Dear Clara,

Two silicon wafers, one highly dislocated and one dislocation-free, have taken up gold from the same surface source at the same temperature. From their depth profiles I want to infer two transport products: $P_i=D_iC_i^*$ for interstitial gold and $P_V=D_VC_V^*$ for vacancies. The readings were made up for this exercise and rounded as data are, so the results belong to the model below.

## The readings

Both anneals last 3600 s at 1273 K. The detector counts all gold, interstitial and substitutional, and no gold moves during cooling. Depth $x$ is measured from the gold-covered surface.

| Wafer | Depth (µm) | Total gold (cm⁻³) |
|---|---:|---:|
| either | 0 | 9.6 × 10¹⁵ |
| dislocated | 60 | 5.1 × 10¹⁵ |
| dislocated | 110 | 2.2 × 10¹⁵ |
| dislocated | 180 | 4.9 × 10¹⁴ |
| dislocation-free | 20 | 1.1 × 10¹⁵ |
| dislocation-free | 60 | 2.1 × 10¹⁴ |

The standard errors are 4 % for each concentration, 0.5 µm for each nonzero depth and 1 % for the time. They are independent. I call the surface reading $S$ and the last reading $p$.

## Two limits of one reaction

Let gold move by the Frank–Turnbull reaction $A_i+V\rightleftharpoons A_s$, with substitutional gold $A_s$ immobile. The solution is dilute, and the diffusivities and the equilibrium constant do not depend on position. Asterisks mark equilibrium concentrations in contact with the gold source. Local equilibrium then requires

$$\frac{C_iC_V}{C_s}=\frac{C_i^*C_V^*}{C_s^*}.$$

With $R$ the net rate at which the reaction forms $A_s$, and $Q$ the net vacancy supply from dislocations, both per volume, the balances are

$$\partial_tC_s=R,\qquad \partial_tC_i=D_i\partial_x^2C_i-R,\qquad \partial_tC_V=D_V\partial_x^2C_V-R+Q.$$

**Abundant vacancy sources.** In the dislocated wafer I take the sources to hold $C_V=C_V^*$. Local equilibrium gives $C_i=C_sC_i^*/C_s^*$. Adding the two gold balances removes $R$:

$$\left(1+\frac{C_i^*}{C_s^*}\right)\partial_tC_s=D_i\frac{C_i^*}{C_s^*}\partial_x^2C_s,
\qquad D_A=\frac{D_iC_i^*}{C_i^*+C_s^*}.$$

The wafer starts free of gold, its surface stays at equilibrium, and it is thick enough to count as semi-infinite. Since $C_i$ is proportional to $C_s$, the total gold is

$$C_{\rm tot}(x,t)=S\,\mathrm{erfc}\frac{x}{2\sqrt{D_At}},\qquad S=C_i^*+C_s^*.$$

**Vacancy-limited transport.** In the dislocation-free wafer $Q=0$. I take interstitial gold to fill the sampled region early in the anneal, so that $C_i=C_i^*$ there. Now $C_V=C_sC_V^*/C_s^*$, and adding the balances of $C_s$ and $C_V$ gives

$$D_B=\frac{D_VC_V^*}{C_s^*+C_V^*}.$$

The vacancies present at the start, at concentration $C_V^*$, also capture gold. Before any vacancies arrive from the surface, $C_s+C_V=C_V^*$. Together with the fixed ratio $C_V/C_s$, this sets a plateau

$$C_b=\frac{C_s^*C_V^*}{C_s^*+C_V^*},$$

and the profile is an erfc standing on it:

$$C_s(x,t)=C_b+(C_s^*-C_b)\,\mathrm{erfc}\frac{x}{2\sqrt{D_Bt}}.$$

## The dislocated wafer

The formula for $D_A$ has a convenient consequence:

$$P_i=D_iC_i^*=D_AS.$$

Because you counted all gold, we need not know how it divides between the two sites. For a reading $c$ at depth $x$, solve $\mathrm{erfc}\,z=c/S$ for $z$. Then

$$D_A=\frac{x^2}{4tz^2},\qquad P_i=\frac{Sx^2}{4tz^2}.$$

To carry the errors through, differentiate $\ln\mathrm{erfc}\,z=\ln(c/S)$:

$$\frac{\delta c}{c}-\frac{\delta S}{S}=-\kappa\,\frac{\delta z}{z},
\qquad \kappa(z)=\frac{2z\,e^{-z^2}}{\sqrt\pi\,\mathrm{erfc}\,z}.$$

With $a=2/\kappa$, first-order changes in the data give

$$\frac{\delta P_i}{P_i}=2\frac{\delta x}{x}-\frac{\delta t}{t}+a\frac{\delta c}{c}+(1-a)\frac{\delta S}{S}.$$

The surface reading enters twice, as the prefactor of $P_i$ and through $z$, with opposite signs. For independent errors, writing $\sigma_x$ for the depth error, $\sigma_t$ for the relative time error and $\sigma$ for the common relative concentration error, the relative error of $P_i$ obeys

$$\sigma_P^2=\left(\frac{2\sigma_x}{x}\right)^2+\sigma_t^2+\left[a^2+(1-a)^2\right]\sigma^2.$$

Each depth gives its own estimate:

| Depth (µm) | $z$ | $a$ | $D_A$ (cm² s⁻¹) | $P_i$ (cm⁻¹ s⁻¹) | Error of $P_i$ (%) |
|---:|---:|---:|---:|---:|---:|
| 60 | 0.443 | 2.59 | 1.28 × 10⁻⁸ | 1.22 × 10⁸ | 12 |
| 110 | 0.850 | 0.984 | 1.16 × 10⁻⁸ | 1.12 × 10⁸ | 4.2 |
| 180 | 1.38 | 0.440 | 1.18 × 10⁻⁸ | 1.13 × 10⁸ | 3.1 |

The deepest reading has the smallest error, and the formula shows why. The bracket is smallest at $a=1/2$, that is, at $\kappa=4$. This occurs at $z=$ 1.28, where the gold concentration is 7.00 % of $S$. Of your three depths, the deepest lies nearest to that point. I therefore adopt

$P_i=$ 1.13 × 10⁸ cm⁻¹ s⁻¹, with a relative error of 3.1 %.

Had we combined the errors of $D_A$ and $S$ as if they were independent, the bracket would have been $2a^2+1$. The quoted error would then have been 4.8 %, too large because the shared surface reading partly cancels.

Do the three depths agree? Time cancels when two estimates are compared, but $S$ remains shared. For depths $j$ and $k$, the error of $\ln(P_j/P_k)$ obeys

$$\sigma_{jk}^2=\left(\frac{2\sigma_x}{x_j}\right)^2+\left(\frac{2\sigma_x}{x_k}\right)^2+\left[a_j^2+a_k^2+(a_j-a_k)^2\right]\sigma^2.$$

Against the deepest reading, the shallowest differs by 7.6 % with an expected error of 14 %. The middle one differs by 1.7 % with an expected error of 4.9 %. Both agree within one standard error, so these data are compatible with a constant $D_A$. A constant diffusivity also follows in the vacancy-limited case, so this agreement does not prove that the dislocations hold vacancies at equilibrium. That remains a premise.

## The dislocation-free wafer

Here the total gold is $C_i^*+C_s(x,t)$, and the deep reading is $p=C_i^*+C_b$. Let $q$ be the reading at 20 µm. Subtracting the plateau gives

$$\mathrm{erfc}\,z=\frac{q-p}{S-p},\qquad D_B=\frac{x^2}{4tz^2}.$$

The result is $z=$ 1.18 and $D_B=$ 1.99 × 10⁻¹⁰ cm² s⁻¹. With this value, the erfc term at 60 µm contributes less than a thousandth of $p$, so that reading does give the plateau.

Depth $x$ runs along the horizontal axis of the figure, which shows the total gold in both wafers after 3600 s at 1273 K, with $S$ fixed at the surface reading, $D_A$ taken from the deepest reading and $D_B$ as just found. From the common surface value, the dislocation-free profile drops steeply to its plateau, while the dislocated one reaches much deeper. The latter also passes close to the two shallower readings, which were not used to fix its $D_A$.

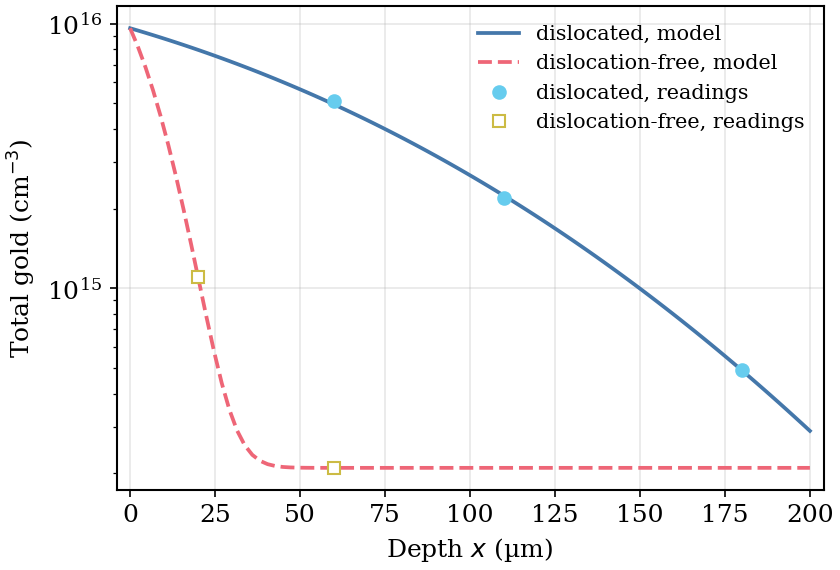

The product we want is $P_V=D_B(C_s^*+C_V^*)$. The sum in parentheses was not measured, but the data confine it. From the formula for $C_b$,

$$S-p=C_s^*-C_b=\frac{(C_s^*)^2}{C_s^*+C_V^*}.$$

Since $S-p\le C_s^*\le S$, it follows that

$$D_B(S-p)\;\le\;P_V\;\le\;D_B\frac{S^2}{S-p}.$$

For the central readings, $P_V$ lies between 1.87 × 10⁶ and 1.95 × 10⁶ cm⁻¹ s⁻¹.

For the error of the lower end $L=D_B(S-p)$, put $u=q-p$ and $v=S-p$. The earlier derivation holds with $c$ and $S$ replaced by $u$ and $v$:

$$\frac{\delta L}{L}=2\frac{\delta x}{x}-\frac{\delta t}{t}+a\frac{\delta q-\delta p}{u}+(1-a)\frac{\delta S-\delta p}{v}.$$

Collecting the coefficient of each independent reading and adding squares gives

$$\sigma_L^2=\left(\frac{2\sigma_x}{x}\right)^2+\sigma_t^2+\sigma^2\left[\left(\frac{aq}{u}\right)^2+\left(\frac{(1-a)S}{v}\right)^2+\left(\frac{ap}{u}+\frac{(1-a)p}{v}\right)^2\right].$$

This amounts to 6.1 %. The depth term alone is 5.0 % and is the largest of the contributions. The upper end exceeds the lower by 4.5 %, which is less than $\sigma_L$. A sharper depth scale would therefore help you more here than a separate measurement of $C_s^*$.

## Was interstitial gold really flat?

We can test that premise with the inferred numbers. For the flat solution, the gold balance requires $D_i\partial_x^2C_i=\partial_tC_s=D_B\partial_x^2C_s$. Integrate twice, with no gold flux deep in the wafer and $C_i=C_i^*$ at the surface. The first correction to the flat profile is

$$C_i(x,t)=C_i^*-\frac{D_B}{D_i}\left[C_s^*-C_s(x,t)\right].$$

Its relative drop from the surface to the plateau is

$$\frac{D_B(C_s^*-C_b)}{D_iC_i^*}=\frac{D_B(S-p)}{P_i},$$

or 1.6 %. This is smaller than the error of a single concentration reading, so at this order the premise is consistent with the data.

## What the data leave open

The products are determined or bracketed, but their factors are only bounded. Since $p=C_i^*+C_b$, neither $C_i^*$ nor $C_b$ can exceed $p$. The first bound gives

$$D_i\ge\frac{P_i}{p}.$$

For vacancies, the formulas for $D_B$ and $C_b$ give $D_V=D_BC_s^*/C_b$. Substituting $C_s^*=S-p+C_b$ yields

$$D_V=D_B\left(1+\frac{S-p}{C_b}\right)\ge D_B\frac{S}{p}.$$

At the central readings, $D_i$ is at least 5.40 × 10⁻⁷ cm² s⁻¹ and $D_V$ at least 9.10 × 10⁻⁹ cm² s⁻¹. To turn these bounds into values, measure how the plateau gold divides between interstitial and substitutional sites: that fixes $C_i^*$ and $C_b$ separately.

Yours,
Martin